# Appendix: Normal coordinates from the mass-weighted Hessian

## Premises and notation

A molecule consists of $N\ge 2$ atoms, treated as distinguishable, nonrelativistic point masses. Its configuration is given by $n$ Cartesian coordinates $x_i$, with $n=3N$ in space and $n=N$ for motion along a line. The symbol $m_i$ denotes the mass of the atom to which coordinate $i$ belongs, so in space each atomic mass occurs three times. The results hold under four premises.

1. The atoms move on a single Born–Oppenheimer potential energy surface $V(x)$, which does not depend on the masses.
2. $V$ is unchanged by rigid translations and, in space, by rigid rotations.
3. $V$ is smooth near a minimum $x^0$, where $V(x^0)=0$. In the dynamics it is replaced by its second-order Taylor polynomial in the displacements $\Delta x_i=x_i-x_i^0$, which range over all real values. This defines the harmonic model.
4. That polynomial is positive for every displacement other than an infinitesimal rigid motion.

Vectors are columns, $\mathsf T$ marks the transpose, and a dot marks a time derivative. The diagonal matrix of the masses $m_i$ is $\mathbf M$. The Hessian $\mathbf K$ has the elements

$$V_{ij}=\left.\frac{\partial^2V}{\partial x_i\,\partial x_j}\right|_{x^0}.$$

## Problem 1. Mass-weighted coordinates

*Find coordinates in which the kinetic energy contains no masses. Express the potential energy in them, and show that its matrix is symmetric and has no negative eigenvalue.*

**Solution.** The first derivatives of $V$ vanish at the minimum, so the kinetic and potential energies of the harmonic model are

$$T=\frac12\sum_i m_i\,\Delta\dot x_i^2,\qquad V=\frac12\sum_{i,j}V_{ij}\,\Delta x_i\,\Delta x_j .$$

Define the mass-weighted coordinates and the mass-weighted Hessian by

$$q_i=\sqrt{m_i}\,\Delta x_i,\qquad f_{ij}=\frac{V_{ij}}{\sqrt{m_im_j}}. \tag{A1}$$

In matrix form, $\mathbf q=\mathbf M^{1/2}\Delta\mathbf x$ and $\mathbf f=\mathbf M^{-1/2}\mathbf K\mathbf M^{-1/2}$. Substituting $\Delta x_i=q_i/\sqrt{m_i}$ gives

$$T=\tfrac12\,\dot{\mathbf q}^{\mathsf T}\dot{\mathbf q},\qquad V=\tfrac12\,\mathbf q^{\mathsf T}\mathbf f\,\mathbf q . \tag{A2}$$

Mixed partial derivatives commute, so $V_{ij}=V_{ji}$, and $\mathbf f$ is real and symmetric. At a minimum $\mathbf q^{\mathsf T}\mathbf f\,\mathbf q=\Delta\mathbf x^{\mathsf T}\mathbf K\,\Delta\mathbf x\ge0$ for every displacement. Taking for $\mathbf q$ an eigenvector of $\mathbf f$ shows that its eigenvalue is not negative. The elements of $\mathbf f$, and hence its eigenvalues, have the dimension of a force constant divided by a mass, which is an inverse time squared.

## Problem 2. Normal coordinates

*Find a linear transformation that turns both $T$ and $V$ into sums of squares. Solve the classical equations of motion and recover the Cartesian displacements.*

**Solution.** By the spectral theorem, a real symmetric matrix has a complete orthonormal set of real eigenvectors. Let $\mathbf f\,\mathbf l_k=\lambda_k\mathbf l_k$, with the eigenvalues in ascending order, and let $\mathbf l$ be the matrix whose $k$th column is $\mathbf l_k$. In the element $l_{ik}$ the first index labels a Cartesian coordinate and the second a mode. Then

$$\mathbf l^{\mathsf T}\mathbf l=\mathbf l\,\mathbf l^{\mathsf T}=\mathbf 1,\qquad \mathbf l^{\mathsf T}\mathbf f\,\mathbf l=\boldsymbol\Lambda=\operatorname{diag}(\lambda_1,\dots,\lambda_n). \tag{A3}$$

The sign of each column is a free choice, as is the orthonormal basis within a degenerate eigenspace. The normal coordinates are defined by

$$\mathbf Q=\mathbf l^{\mathsf T}\mathbf q,\qquad Q_k=\sum_i l_{ik}\sqrt{m_i}\,\Delta x_i . \tag{A4}$$

Insert the inverse relation $\mathbf q=\mathbf l\,\mathbf Q$ into (A2). Orthogonality preserves the form of the kinetic energy, while (A3) diagonalises the potential energy:

$$T=\frac12\sum_k\dot Q_k^2,\qquad V=\frac12\sum_k\lambda_kQ_k^2 . \tag{A5}$$

Lagrange's equations for $L=T-V$ are therefore uncoupled, $\ddot Q_k+\lambda_kQ_k=0$. For $\lambda_k>0$ the solution is

$$Q_k=A_k\cos(\omega_kt+\varphi_k),\qquad \omega_k=\sqrt{\lambda_k},$$

with amplitude $A_k$ and phase $\varphi_k$ set by the initial conditions. For $\lambda_k=0$ the coordinate is a linear function of time. Undoing the mass weighting gives

$$\Delta x_i=\frac{1}{\sqrt{m_i}}\sum_k l_{ik}Q_k . \tag{A6}$$

When a single mode $k$ is excited, all moving coordinates oscillate at the same frequency, with amplitudes proportional to $l_{ik}/\sqrt{m_i}$. Coordinate $i$ then carries the kinetic energy $\tfrac12\dot q_i^2=\tfrac12l_{ik}^2\dot Q_k^2$. Thus $l_{ik}^2$ is its share of the kinetic energy of the mode, and the shares add up to one.

## Problem 3. Zero eigenvalues

*Show that rigid motions give eigenvectors of $\mathbf f$ with eigenvalue zero. Count them, and show that the remaining modes leave the centre of mass at rest.*

**Solution.** An infinitesimal rigid motion displaces atom $a$, at position $\mathbf r_a$, in proportion to

$$\mathbf s_a=\mathbf d+\boldsymbol\theta\times\mathbf r_a ,$$

where $\mathbf d$ specifies a translation and $\boldsymbol\theta$ a rotation. Collect the components into an $n$-vector $\mathbf s(x)$. By premise 2, the full surface satisfies $\sum_j s_j\,\partial V/\partial x_j=0$ at every configuration. Differentiation with respect to $x_i$ gives

$$\sum_j\frac{\partial^2V}{\partial x_i\,\partial x_j}\,s_j+\sum_j\frac{\partial V}{\partial x_j}\,\frac{\partial s_j}{\partial x_i}=0 .$$

At $x^0$ the second sum vanishes with the gradient. Writing $\mathbf s^0=\mathbf s(x^0)$, we obtain $\mathbf K\mathbf s^0=0$, and hence

$$\mathbf f\,\mathbf M^{1/2}\mathbf s^0=\mathbf M^{-1/2}\mathbf K\mathbf s^0=0 . \tag{A7}$$

The vectors $\mathbf d$ and $\boldsymbol\theta$ supply six parameters. A choice of them that displaces no atom must satisfy $\boldsymbol\theta\times(\mathbf r_a^0-\mathbf r_b^0)=0$ for every pair of atoms. Either $\boldsymbol\theta=0$, and then $\mathbf d=0$, or all atoms lie on a line parallel to $\boldsymbol\theta$. The number $z$ of independent rigid displacements is therefore 6 for a nonlinear molecule and 5 for a linear one. For motion confined to a line there is a single translation, and $z=1$.

Premise 4 excludes further zero eigenvalues. The modes $k=1,\dots,z$ thus have $\lambda_k=0$, and the $n-z$ modes with $k>z$ are vibrations with $\lambda_k>0$.

Eigenvectors of a symmetric matrix that belong to different eigenvalues are orthogonal. A vibrational displacement therefore obeys $(\mathbf M^{1/2}\mathbf s^0)^{\mathsf T}\mathbf q=\sum_i m_is_i^0\,\Delta x_i=0$ for every $\mathbf d$ and $\boldsymbol\theta$. In terms of the atoms,

$$\sum_a m_a\,\Delta\mathbf r_a=0,\qquad \sum_a m_a\,\mathbf r_a^0\times\Delta\mathbf r_a=0 . \tag{A8}$$

The first condition keeps the centre of mass fixed. The time derivative of the second says that a vibration carries no angular momentum to first order in the displacements.

## Problem 4. The Hamiltonian

*Find the momenta conjugate to the $Q_k$. Show that they obey the canonical commutation relations, and transform the Cartesian Hamiltonian operator.*

**Solution.** The Cartesian momenta are $p_i=m_i\,\Delta\dot x_i$. From (A4) and (A5),

$$P_k=\frac{\partial L}{\partial\dot Q_k}=\dot Q_k=\sum_i\frac{l_{ik}}{\sqrt{m_i}}\,p_i . \tag{A9}$$

In quantum mechanics $p_i=-i\hbar\,\partial/\partial x_i$, where the prefactor $i$ is the imaginary unit. The chain rule applied to (A6) gives

$$\frac{\partial}{\partial Q_k}=\sum_j\frac{l_{jk}}{\sqrt{m_j}}\,\frac{\partial}{\partial x_j},$$

so that (A9) becomes $P_k=-i\hbar\,\partial/\partial Q_k$. The masses cancel in the commutator:

$$[Q_k,P_{k'}]=i\hbar\sum_j l_{jk}\sqrt{m_j}\,\frac{l_{jk'}}{\sqrt{m_j}}=i\hbar\,\delta_{kk'} .$$

The coordinates commute among themselves, and so do the momenta. The relation $\mathbf l\,\mathbf l^{\mathsf T}=\mathbf 1$ gives

$$\sum_kP_k^2=\sum_{i,j}\frac{p_ip_j}{\sqrt{m_im_j}}\sum_k l_{ik}l_{jk}=\sum_i\frac{p_i^2}{m_i}.$$

Together with the potential energy in (A5), this yields

$$H=\sum_i\frac{p_i^2}{2m_i}+\frac12\sum_{i,j}V_{ij}\,\Delta x_i\,\Delta x_j=\frac12\sum_{k=1}^{n}\left(P_k^2+\lambda_kQ_k^2\right). \tag{A10}$$

The transformation is linear, so its Jacobian is a constant that can be absorbed into the normalisation of the wavefunction.

The first $z$ terms of (A10) reduce to $\tfrac12P_k^2$. They describe free motion and commute with all other terms. The vibrational Hamiltonian $H_{\rm vib}$ is defined as the sum of the remaining terms, those with $k>z$.

## Problem 5. The energy levels

*Find the eigenvalues and eigenfunctions of $H_{\rm vib}$ and the mean square of each vibrational coordinate.*

**Solution.** Consider one term, $H_k=\tfrac12(P_k^2+\omega_k^2Q_k^2)$ with $\omega_k>0$, and define

$$a_k=\frac{\omega_kQ_k+iP_k}{\sqrt{2\hbar\omega_k}},\qquad a_k^\dagger=\frac{\omega_kQ_k-iP_k}{\sqrt{2\hbar\omega_k}} .$$

The commutator of Problem 4 gives $[a_k,a_k^\dagger]=1$ and

$$a_k^\dagger a_k=\frac{P_k^2+\omega_k^2Q_k^2-\hbar\omega_k}{2\hbar\omega_k},\qquad H_k=\hbar\omega_k\left(a_k^\dagger a_k+\tfrac12\right).$$

Let $\psi$ be a normalised eigenfunction of $a_k^\dagger a_k$ with eigenvalue $v$. The squared norm of $a_k\psi$ equals $v$, so $v\ge0$. If $v>0$, the commutator shows that $a_k\psi$ is an eigenfunction with eigenvalue $v-1$. Repeated lowering would reach a negative eigenvalue unless the sequence ends at zero. Hence $v$ is a non-negative integer.

The lowest state obeys $a_k\psi_0=0$, that is, $\hbar\,d\psi_0/dQ_k=-\omega_kQ_k\psi_0$. Its solution is a Gaussian, unique up to a factor. Repeated application of $a_k^\dagger$ produces every higher integer $v$, with the normalised functions

$$\psi_v(Q_k)=\left(\frac{\omega_k}{\pi\hbar}\right)^{1/4}\frac{\mathcal H_v(\xi)\,e^{-\xi^2/2}}{\sqrt{2^v\,v!}},\qquad \xi=\sqrt{\frac{\omega_k}{\hbar}}\;Q_k ,$$

where $\mathcal H_v(\xi)=(-1)^ve^{\xi^2}d^ve^{-\xi^2}/d\xi^v$ is the Hermite polynomial. These functions form a complete set.

The operators $H_k$ act on different variables. The products $\prod_{k>z}\psi_{v_k}(Q_k)$ therefore form a complete set of eigenfunctions of $H_{\rm vib}$, and the energies add:

$$E=\sum_{k>z}\hbar\omega_k\left(v_k+\tfrac12\right),\qquad \omega_k=\sqrt{\lambda_k},\qquad v_k=0,1,2,\dots \tag{A11}$$

The ground state lies above the potential minimum by the zero-point energy $\tfrac12\sum_{k>z}\hbar\omega_k$.

For the mean square, write $Q_k=\sqrt{\hbar/(2\omega_k)}\,(a_k+a_k^\dagger)$. The squares of $a_k$ and $a_k^\dagger$ have no diagonal elements, and $a_ka_k^\dagger+a_k^\dagger a_k=2a_k^\dagger a_k+1$. It follows that

$$\langle Q_k\rangle=0,\qquad \langle Q_k^2\rangle=\frac{\hbar}{\omega_k}\left(v_k+\tfrac12\right). \tag{A12}$$

## Problem 6. From eigenvalue to wavenumber

*Express the level spacing of a mode as a wavenumber when force constants are given in mdyn/Å and masses in unified atomic mass units u.*

**Solution.** Raising $v_k$ by one adds $\hbar\omega_k$ to (A11). The wavenumber $\tilde\nu_k$ is defined by $hc\tilde\nu_k=\hbar\omega_k$, with $h=2\pi\hbar$ and $c$ the speed of light. Therefore

$$\tilde\nu_k=\frac{\sqrt{\lambda_k}}{2\pi c}.$$

Since 1 mdyn is $10^{-8}$ N and 1 Å is $10^{-10}$ m, 1 mdyn/Å equals 100 N/m. With 1 u = 1.66054 × 10⁻²⁷ kg, the unit of the eigenvalue is

$\lambda_{\rm u}$ = 1 mdyn/(Å u) = 6.02214 × 10²⁸ s⁻².

Its square root is 2.45401 × 10¹⁴ s⁻¹. Division by $2\pi c$, with $c$ = 2.99792 × 10¹⁰ cm/s, gives

$$\tilde\nu_k=\frac{\sqrt{\lambda_{\rm u}}}{2\pi c}\sqrt{\frac{\lambda_k}{\lambda_{\rm u}}}=1302.8\ \mathrm{cm^{-1}}\times\sqrt{\frac{\lambda_k}{\lambda_{\rm u}}} . \tag{A13}$$

Here $\lambda_k/\lambda_{\rm u}$ is the numerical value of the eigenvalue in mdyn/(Å u). The corresponding energy quantum is 161.53 meV times the same square root.

## Problem 7. Two atoms on a line

*Atoms of masses $m_1$ and $m_2$ move on a line, with $x_2^0>x_1^0$. Their potential energy $U(r)$ depends on the separation $r=x_2-x_1$ and has a minimum at $r_e$, with $U''(r_e)=\kappa>0$. Construct $\mathbf f$, $\mathbf l$, the normal coordinates and the spectrum.*

**Solution.** The change of bond length is $\Delta r=\Delta x_2-\Delta x_1$, and the harmonic potential is $\tfrac12\kappa\,\Delta r^2$. Thus $V_{11}=V_{22}=\kappa$ and $V_{12}=-\kappa$, and (A1) gives

$$\mathbf f=\kappa\begin{pmatrix}1/m_1&-1/\sqrt{m_1m_2}\\-1/\sqrt{m_1m_2}&1/m_2\end{pmatrix}. \tag{A14}$$

The determinant vanishes, so one eigenvalue is zero and the other equals the trace. With the total mass $m_{\rm t}=m_1+m_2$ and the reduced mass $\mu=m_1m_2/m_{\rm t}$,

$$\lambda_1=0,\qquad \lambda_2=\kappa\left(\frac1{m_1}+\frac1{m_2}\right)=\frac{\kappa}{\mu}. \tag{A15}$$

A translation has $\mathbf s^0\propto(1,1)^{\mathsf T}$, so by (A7) the first eigenvector is proportional to $(\sqrt{m_1},\sqrt{m_2})^{\mathsf T}$. The second is orthogonal to it. We choose its sign so that positive $Q_2$ stretches the bond:

$$\mathbf l=\frac1{\sqrt{m_{\rm t}}}\begin{pmatrix}\sqrt{m_1}&-\sqrt{m_2}\\\sqrt{m_2}&\sqrt{m_1}\end{pmatrix}. \tag{A16}$$

Equation (A4) now yields

$$Q_1=\frac{m_1\Delta x_1+m_2\Delta x_2}{\sqrt{m_{\rm t}}}=\sqrt{m_{\rm t}}\,\Delta X,\qquad Q_2=\sqrt\mu\,\Delta r ,$$

where $\Delta X$ is the displacement of the centre of mass. The inverse relation (A6) reads

$$\Delta x_1=\Delta X-\frac{m_2}{m_{\rm t}}\,\Delta r,\qquad \Delta x_2=\Delta X+\frac{m_1}{m_{\rm t}}\,\Delta r .$$

In the vibration $\Delta X=0$, so the atoms move in opposite directions with $\Delta x_1/\Delta x_2=-m_2/m_1$, as (A8) requires. Their shares of the kinetic energy are $l_{12}^2=m_2/m_{\rm t}$ and $l_{22}^2=m_1/m_{\rm t}$.

By (A9), $P_1=(p_1+p_2)/\sqrt{m_{\rm t}}$. For total momentum $p_{\rm t}$, the eigenvalues of (A10) are therefore

$$E_{\rm total}=\frac{p_{\rm t}^2}{2m_{\rm t}}+E_v,\qquad E_v=\hbar\omega\left(v+\tfrac12\right),\qquad \omega=\sqrt{\frac\kappa\mu}. \tag{A17}$$

Finally, (A12) with $Q_2=\sqrt\mu\,\Delta r$ gives the root-mean-square change of bond length in the ground state:

$$\sigma=\sqrt{\frac{\hbar}{2\mu\omega}}=\left(\frac{\hbar^2}{4\kappa\mu}\right)^{1/4}. \tag{A18}$$

## Problem 8. Models of N₂ and HCl

*Take the masses 14.0031 u for ¹⁴N, 1.0078 u for ¹H and 34.9689 u for ³⁵Cl. Assume the round model force constants $\kappa$ = 2000 N/m for N₂ and $\kappa$ = 500 N/m for HCl. Carry out the normal-coordinate analysis on a line and compare the two models.*

**Solution.** The assumed force constants are 20 mdyn/Å and 5.0 mdyn/Å. Every frequency, energy and length below rests on them and is a property of the model.

For N₂ the two masses have a common value $m$. Equations (A15) and (A16) reduce to $\lambda_2=2\kappa/m$ and

$$Q_1=\sqrt{\frac m2}\,(\Delta x_1+\Delta x_2),\qquad Q_2=\sqrt{\frac m2}\,(\Delta x_2-\Delta x_1).$$

For HCl let atom 1 be hydrogen. Equations (A13) to (A18) give the following values; the other elements of $\mathbf l$ are $l_{11}=l_{22}$ and $l_{21}=-l_{12}$.

| Quantity | N₂ model | HCl model |
|---|---|---|
| $\mu$ (u) | 7.0015 | 0.9796 |
| $f_{11}/\lambda_{\rm u}$ | 1.4283 | 4.9613 |
| $f_{12}/\lambda_{\rm u}$ | -1.4283 | -0.8423 |
| $f_{22}/\lambda_{\rm u}$ | 1.4283 | 0.1430 |
| $\lambda_2/\lambda_{\rm u}$ | 2.8565 | 5.1043 |
| $l_{12}$ | $-1/\sqrt2$ | -0.9859 |
| $l_{22}$ | $1/\sqrt2$ | 0.1674 |
| $\omega$ (s⁻¹) | 4.148 × 10¹⁴ | 5.544 × 10¹⁴ |
| $\tilde\nu$ (cm⁻¹) | 2201.9 | 2943.4 |
| $E_0$ (meV) | 136.5 | 182.5 |
| $E_1$ (meV) | 409.5 | 547.4 |
| $\sigma$ (Å) | 0.0331 | 0.0765 |

In the N₂ model the atoms move with equal amplitudes and share the kinetic energy equally. In the HCl model the hydrogen amplitude is 34.7 times the chlorine amplitude, and hydrogen carries the fraction 0.972 of the kinetic energy.

The force constant of the N₂ model is 4.0 times that of the HCl model, but its reduced mass is 7.15 times as large. Since $\tilde\nu\propto\sqrt{\kappa/\mu}$, the HCl model has the higher wavenumber, by a factor of 1.34. It also has the smaller product $\kappa\mu$, so by (A18) its zero-point spread is larger, by a factor of 2.31.

## Problem 9. Isotopic substitution in the two models

*Find how the wavenumber responds to a change of either mass. Evaluate it for ¹⁴N¹⁵N, ¹⁵N₂, ¹H³⁷Cl and ²H³⁵Cl, with the masses 15.0001 u for ¹⁵N, 2.0141 u for ²H and 36.9659 u for ³⁷Cl.*

**Solution.** By premise 1, substitution leaves $\kappa$ unchanged and alters $\mathbf f$ through the masses. With primes marking the substituted molecule, (A15) gives

$$\frac{\tilde\nu'}{\tilde\nu}=\sqrt{\frac{\mu}{\mu'}} . \tag{A19}$$

The assumed force constant cancels from this ratio. Differentiating (A15) gives $m_i\,\partial\lambda_2/\partial m_i=-\kappa/m_i=-\lambda_2\,\mu/m_i$. By (A16), $\mu/m_i=l_{i2}^2$, and since $\tilde\nu\propto\sqrt{\lambda_2}$,

$$\frac{\partial\ln\tilde\nu}{\partial\ln m_i}=-\frac12\,l_{i2}^2 . \tag{A20}$$

The logarithmic sensitivity to an atom's mass is thus minus one half of that atom's share of the kinetic energy. It equals $-1/4$ for either atom of ¹⁴N₂. In ¹H³⁵Cl it is −0.486 for hydrogen and −0.0140 for chlorine.

The wavenumber falls steeply when hydrogen is made heavier, about half as fast for one nitrogen atom, and hardly at all for chlorine. The curves show the ratio (A19) as the mass of one atom in ¹H³⁵Cl or ¹⁴N₂ is raised, with $\kappa$ and the other mass held fixed, and each starts with the slope $-\tfrac12 l_{i2}^2$ given by (A20). The points mark ¹H³⁷Cl, ¹⁴N¹⁵N and ²H³⁵Cl, at mass ratios of 1.06, 1.07 and 2.00.

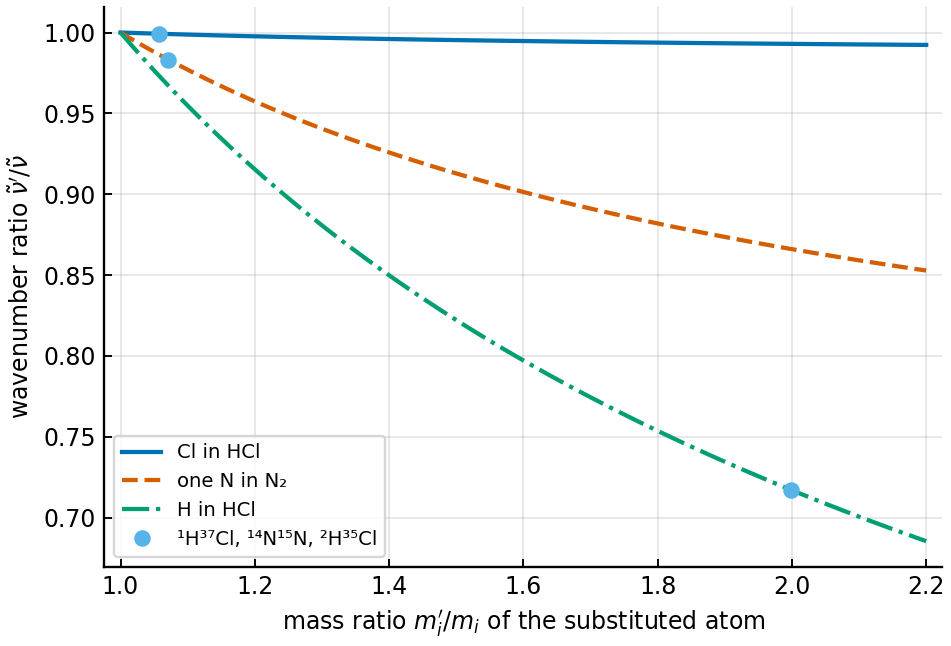

For the finite mass changes, (A19) and the wavenumbers of Problem 8 give:

| Model | $\mu'$ (u) | $\tilde\nu'/\tilde\nu$ | $\tilde\nu'$ (cm⁻¹) |
|---|---|---|---|
| ¹⁴N¹⁵N | 7.2422 | 0.98324 | 2165.0 |
| ¹⁵N₂ | 7.5000 | 0.96620 | 2127.4 |
| ¹H³⁷Cl | 0.9811 | 0.99924 | 2941.1 |
| ²H³⁵Cl | 1.9044 | 0.71719 | 2111.0 |

In the HCl model, replacing ³⁵Cl by ³⁷Cl lowers the wavenumber by 2.2 cm⁻¹, whereas replacing ¹H by ²H lowers it by 832.4 cm⁻¹. By (A17) every vibrational energy scales with the same ratio as the wavenumber, so deuteration lowers the zero-point energy of the model from 182.5 meV to 130.9 meV.